In an X-ray pattern from a ferroelectric superlattice, one peak of an otherwise regular series can be almost absent. The next calculation should find out why, because a peak can be lost in two ways: each layer may cancel its own waves, or the two layers may cancel each other. The model bilayer here has 10 cells of A and 9 of B, with one scattering plane per cell. At order $m$, the phase advances by $m$ full turns across the bilayer, so identical bilayers add in step, and the strength of the peak is the squared length of the black line.

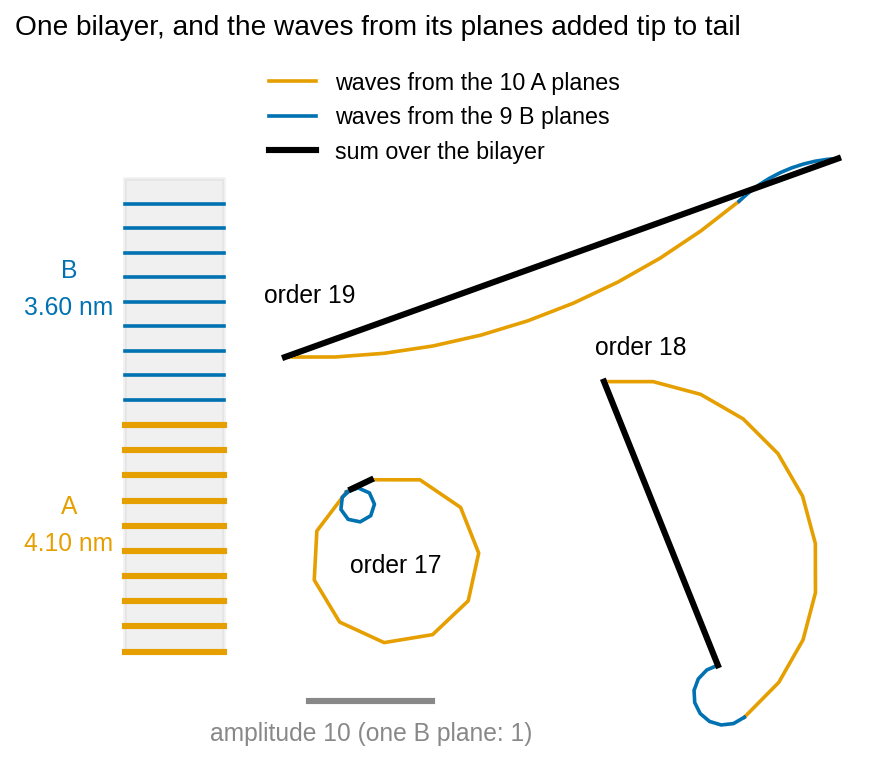

**What the chains already suggest**

Start with order 19. Nineteen turns over 19 planes make one turn per plane on average, so successive waves point almost the same way and both chains are nearly straight. Each lower order takes away one turn from the whole bilayer. Since A and B hold nearly equal numbers of planes, they share the loss almost equally.

At order 18, each chain therefore bends through roughly half a turn. At order 17, each bends through roughly a whole turn and comes back close to its own starting point. The orange polygon nearly closes without help from the blue one, and the blue one nearly closes too. My hypothesis is that order 17 is weak because each layer is nearly silent by itself.

**Step 1: change the strength of the B planes**

Keep every plane where it is and replace the B amplitude, now 1, by a variable $b$. The A amplitude stays at 4. Calculate

$$
F_m(b)=4\sum_{A}e^{2\pi i m z/L}+b\sum_{B}e^{2\pi i m z/L},
$$

where $z$ is the height of a plane and $L=7.70$ nm is the bilayer thickness. Run $b$ from 0 to 12 for orders 17 and 18.

The figure supplies the prediction, because changing $b$ only magnifies or shrinks the blue chain. At order 18, join the two ends of the orange arc: the gap is about three grey bars, or 30 units. The gap between the ends of the blue curl is about 5 units, and it points almost straight back along the orange one. The layers should therefore nearly cancel when

$$
b\approx\frac{30}{5}=6 .
$$

Beyond that value the peak must return. At $b=12$ the blue contribution is about twice the orange one, and the sum should be nearly as long as the orange gap alone, with its direction reversed.

Order 17 should behave differently. Magnifying a nearly closed polygon leaves it nearly closed, so the sum should stay within a few units over the whole range. A weak peak at one value of $b$ can't separate the two mechanisms; the sweep can. Cancellation between layers needs a particular ratio of amplitudes, whereas cancellation within each layer survives a change of that ratio.

Include $b=4$ as a separate point. All planes then scatter equally, but order 18 should keep an amplitude of about $30-4\times5=10$. The cells are 0.41 nm high in A and 0.40 nm in B, and this difference in spacing is enough to keep the peak alive when the contrast in scattering strength has gone.

**Step 2: move the boundary**

Next, restore $b=1$ and replace five A cells by five B cells, giving 5 of A and 14 of B. The period becomes $5\times0.41+14\times0.40=7.65$ nm. Evaluate order 17 at its new position, with the new $L$ in the formula.

If the hypothesis is right, this change should bring the peak back. Half of the orange polygon is removed, so its open ends lie about one polygon width apart, roughly 13 units. The blue chain now winds about one and a half times around its small polygon, and can add or subtract at most about 3 units. The total should lie between 10 and 16.

Measure the present black line at order 17 against the grey bar, divide the new length by it, and square the ratio. Even the lower estimate makes the peak more than twenty times as intense per bilayer.

**How to decide, and what to measure**

If order 17 stays weak throughout step 1 and returns in step 2, the layer thicknesses are what suppress it. If it instead grows to tens of units during the sweep, the hypothesis fails.

The first result would also tell us what can be carried over to a real film. The amplitudes 4 and 1 are round model values, and a real perovskite cell contains several atomic planes. But if all cells within a layer are alike, their contents multiply that layer's whole chain by one common factor, possibly with a phase. Such a factor can enlarge or rotate a polygon; it can't open it.

The measurement to follow is therefore a pair of films with sharp interfaces, one with 10 and 9 cells and one with 5 and 14. Compare order 17 with order 19 in each. The test is whether the missing peak appears when the boundary moves, while the materials stay the same.